# Isosteric heat, calorimetric heat and well depth

The pressure needed to hold a fixed coverage rises with temperature, and its slope defines an isosteric heat. A calorimeter measures a heat of adsorption directly, and an atomistic model supplies a well depth. These three energies differ by multiples of $kT/2$ and $kT$, which the following derivation fixes.

## Premises and conventions

1. The gas is ideal, with pressure $p$ and temperature $T$. Its particles have mass $m$ and obey Boltzmann statistics.
2. The solid is inert: it supplies a static potential for the adsorbed particles, and its area $A$ and number of sites $M$ are fixed. The volumes of solid and layer are constant.
3. A particle at rest far from the surface has potential energy zero. The minimum of the adsorption potential lies at $-E$, so $E>0$ is the well depth. $E$ and the vibrational frequencies do not depend on $T$.
4. The external modes, meaning the three motions of the centre of mass, are classical. The internal modes have the same partition function $z_{\rm int}(T)$ in the gas and in the layer, with mean energy $u_{\rm int}=kT^2\,d\ln z_{\rm int}/dT$.
5. Adsorbed particles do not interact laterally, except that a site of the localised layer holds at most one particle.

Heats are counted positive when released on adsorption, and all energies are per particle. The layer contains $N$ particles and has energy $U_a(T,N,A)$. Three quantities are defined:

$$q_{\rm st}=kT^2\left(\frac{\partial \ln p}{\partial T}\right)_{N,A},\qquad \bar u_a=\left(\frac{\partial U_a}{\partial N}\right)_{T,A},\qquad q_{\rm diff}=u_g-\bar u_a .$$

Here $u_g$ is the mean energy of a gas particle. Thus $q_{\rm diff}$ is the differential energy released when one particle moves from gas to layer at constant $T$.

## Step 1: the gas

With the thermal wavelength $\lambda=h/\sqrt{2\pi mkT}$, the partition function of $N_g$ gas particles in a volume $V$ is $(Vz_{\rm int}/\lambda^3)^{N_g}/N_g!$. Stirling's formula and $pV=N_gkT$ give the chemical potential

$$\mu_g=kT\ln\frac{p\lambda^3}{kT\,z_{\rm int}} .$$

Divide by $T$ and differentiate at constant $p$. Since $\lambda^3\propto T^{-3/2}$, the logarithm contributes $-\tfrac32/T$ from $\lambda^3$, $-1/T$ from the factor $1/kT$, and $-u_{\rm int}/kT^2$ from $z_{\rm int}$:

$$\left(\frac{\partial(\mu_g/T)}{\partial T}\right)_p=-\frac{\tfrac52kT+u_{\rm int}}{T^2}=-\frac{u_g+kT}{T^2},\qquad u_g=\tfrac32kT+u_{\rm int}.$$

The numerator is the gas enthalpy per particle, $h_g=u_g+kT$. At constant temperature, $\partial(\mu_g/T)/\partial\ln p=k$.

## Step 2: the layer

Let $F_a(T,N,A)$ be the Helmholtz energy of the layer. The Gibbs–Helmholtz relation reads $\partial(F_a/T)/\partial T=-U_a/T^2$ at fixed $N$ and $A$. Differentiate it with respect to $N$ and interchange the order of the derivatives. Because $\mu_a=(\partial F_a/\partial N)_{T,A}$,

$$\left(\frac{\partial(\mu_a/T)}{\partial T}\right)_{N,A}=-\frac{\bar u_a}{T^2}.$$

The differential energy $\bar u_a$ appears here, rather than the average $U_a/N$, because $\mu_a$ is itself a derivative with respect to $N$.

## Step 3: equilibrium along an isostere

An isostere is a path of fixed $N$ and $A$. Equilibrium requires $\mu_g=\mu_a$ at each of its points, so $\mu_g/T$ and $\mu_a/T$ change equally along it:

$$-\frac{u_g+kT}{T^2}+k\left(\frac{\partial\ln p}{\partial T}\right)_{N,A}=-\frac{\bar u_a}{T^2}.$$

Multiplication by $T^2$ gives

$$\boxed{q_{\rm st}=u_g+kT-\bar u_a=q_{\rm diff}+kT}$$

This step uses no model of the layer's motion. It needs the ideal gas, the inert solid and equilibrium.

## Step 4: which heat a calorimeter releases

Consider gas and layer together in a cell held at temperature $T$, and let $dN$ particles adsorb.

**Rigid cell.** No work is done, so the released heat equals the loss of energy:

$$-dU=(u_g-\bar u_a)\,dN=q_{\rm diff}\,dN .$$

**Cell at constant pressure.** The gas volume is $N_gkT/p$, and it shrinks by $(kT/p)\,dN$. The piston therefore does work $kT\,dN$ on the contents, and this also leaves as heat. The released heat is

$$(q_{\rm diff}+kT)\,dN=q_{\rm st}\,dN .$$

A calorimetric heat can thus equal either quantity. The mechanical condition of the cell decides which one.

## Step 5: a localised Langmuir layer

First take one classical harmonic mode of frequency $\nu$. Its momentum integral, divided by $h$, is $1/\lambda$. Its position integral is

$$\int_{-\infty}^{\infty}e^{-m(2\pi\nu)^2x^2/2kT}\,dx=\frac{1}{2\pi\nu}\sqrt{\frac{2\pi kT}{m}} .$$

The product of the two factors is $kT/h\nu$.

A particle in a localised site has three such modes, with frequencies $\nu_1,\nu_2,\nu_3$. Its partition function is

$$\zeta=z_{\rm int}\,e^{E/kT}\,\frac{(kT)^3}{h^3\nu_1\nu_2\nu_3}.$$

There are $M!/[N!(M-N)!]$ ways to occupy $N$ of the $M$ sites. With Stirling's formula and $\theta=N/M$,

$$\mu_a=kT\ln\frac{\theta}{(1-\theta)\,\zeta}.$$

Equating this to $\mu_g$ cancels $z_{\rm int}$ and gives the Langmuir isotherm in the form

$$p=\frac{\theta}{1-\theta}\,\frac{kT}{\lambda^3}\,\frac{h^3\nu_1\nu_2\nu_3}{(kT)^3}\,e^{-E/kT}.$$

At fixed $\theta$ the powers of temperature are $T\cdot T^{3/2}\cdot T^{-3}=T^{-1/2}$. Hence $\ln p=\text{const}-\tfrac12\ln T-E/kT$, and

$$\boxed{q_{\rm st}=E-\tfrac12kT,\qquad q_{\rm diff}=E-\tfrac32kT\qquad\text{(localised)}}$$

The energy count agrees. Each classical vibration holds $kT$, so $\bar u_a=-E+3kT+u_{\rm int}$. Subtracting this from $u_g$ gives $E-\tfrac32kT$.

## Step 6: a dilute mobile layer

On a smooth surface the potential does not vary along the surface. Two external modes are then free translations, and the third is a vibration of frequency $\nu_z$ normal to the surface. The partition function of one particle is

$$z_1=\frac{A}{\lambda^2}\,\frac{kT}{h\nu_z}\,z_{\rm int}\,e^{E/kT}.$$

For $N$ independent, indistinguishable particles the partition function is $z_1^N/N!$, so $\mu_a=kT\ln(N/z_1)$. With $n=N/A$, equality with $\mu_g$ gives

$$p=\frac{n\,h\nu_z}{\lambda}\,e^{-E/kT}.$$

Since $1/\lambda\propto T^{1/2}$, now $\ln p=\text{const}+\tfrac12\ln T-E/kT$ at fixed $n$. Therefore

$$\boxed{q_{\rm st}=E+\tfrac12kT,\qquad q_{\rm diff}=E-\tfrac12kT\qquad\text{(dilute mobile)}}$$

The energy count again agrees: two translations hold $kT$ together and the vibration holds $kT$, so $\bar u_a=-E+2kT+u_{\rm int}$.

## Reading a well depth from a measured slope

| Layer | $\bar u_a+E-u_{\rm int}$ | $q_{\rm diff}$ | $q_{\rm st}$ | Well depth from $q_{\rm st}$ |
|---|---|---|---|---|
| Localised | $3kT$ | $E-\tfrac32kT$ | $E-\tfrac12kT$ | $q_{\rm st}+\tfrac12kT$ |
| Dilute mobile | $2kT$ | $E-\tfrac12kT$ | $E+\tfrac12kT$ | $q_{\rm st}-\tfrac12kT$ |

For one and the same measured $q_{\rm st}$, the two assignments give well depths that differ by $kT$. The slope must therefore be paired with a statement about the layer's motion before it yields $E$.

Which of the heats lie above the well depth, and which below? The figure shows $q_{\rm st}$ and $q_{\rm diff}$ minus $E$ against temperature, with the same fixed $E$ for both layers. Only the isosteric heat of the dilute mobile layer lies above $E$; its $q_{\rm diff}$ shares a line below $E$ with the localised layer's $q_{\rm st}$, and the localised $q_{\rm diff}$ lies lowest.

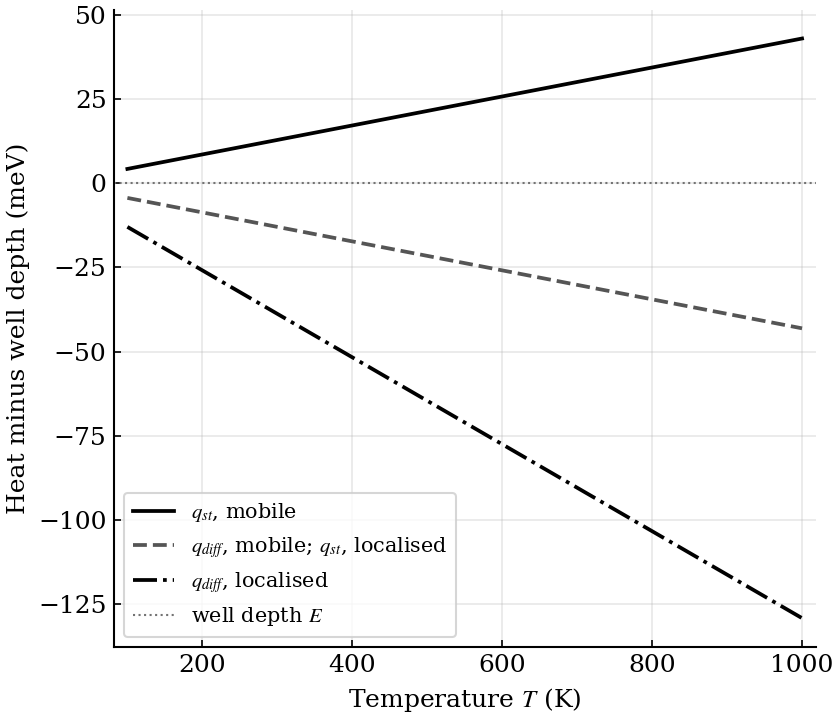

When pressures are known at two temperatures $T_1<T_2$ on one isostere, the natural estimate is

$$q_{12}=\frac{k\ln(p_2/p_1)}{1/T_1-1/T_2}.$$

Because $q_{\rm st}=-k\,d\ln p/d(1/T)$, this is the average of $q_{\rm st}$ over the interval in $1/T$. For the mobile layer it becomes

$$q_{12}=E+\frac{k}{2}\,\frac{\ln(T_2/T_1)}{1/T_1-1/T_2}.$$

## Numerical illustration: mobile Pb adatoms at 700 K

Take a model of Pb adatoms on a smooth metal, in equilibrium with an ideal vapour of Pb atoms. The atomic mass is 207.2 amu and the adatom density is $n=$ 10¹³ cm$^{-2}$. The well depth $E=$ 2.0 eV and the vibrational quantum $h\nu_z=$ 8 meV are assumed, so the results belong to this model.

**Premises of the statistics.** The thermal energy is $kT=$ 60.3 meV and the thermal wavelength is $\lambda=$ 4.58 pm. The product $n\lambda^2=$ 2.10 × 10⁻⁶ is far below 1, consistent with Boltzmann statistics in the layer. A quantum harmonic mode has mean energy $\tfrac12h\nu_z\coth(h\nu_z/2kT)$. This exceeds the classical $kT$ by 0.0884 meV, which is less than one hundredth of $kT$.

**Heats.** The mobile-layer formulas give

- isosteric heat: $q_{\rm st}=E+\tfrac12kT=$ 2.0302 eV;
- heat released in a rigid cell: $q_{\rm diff}=E-\tfrac12kT=$ 1.9698 eV.

**Pressures.** The isotherm of Step 6 gives the equilibrium vapour pressures at constant $n$:

- at 690 K: 6.845 × 10⁻⁸ Pa;
- at 700 K: 1.115 × 10⁻⁷ Pa;
- at 710 K: 1.791 × 10⁻⁷ Pa.

**Back from the slope to the well.** The outer two pressures give $q_{12}=$ 2.0302 eV. Subtracting $\tfrac12kT$ at 700 K, as the mobile layer requires, returns $E=$ 2.0000 eV, the assumed depth. Treating the same slope as that of a localised layer would give 2.0603 eV, too deep by $kT=$ 60.3 meV.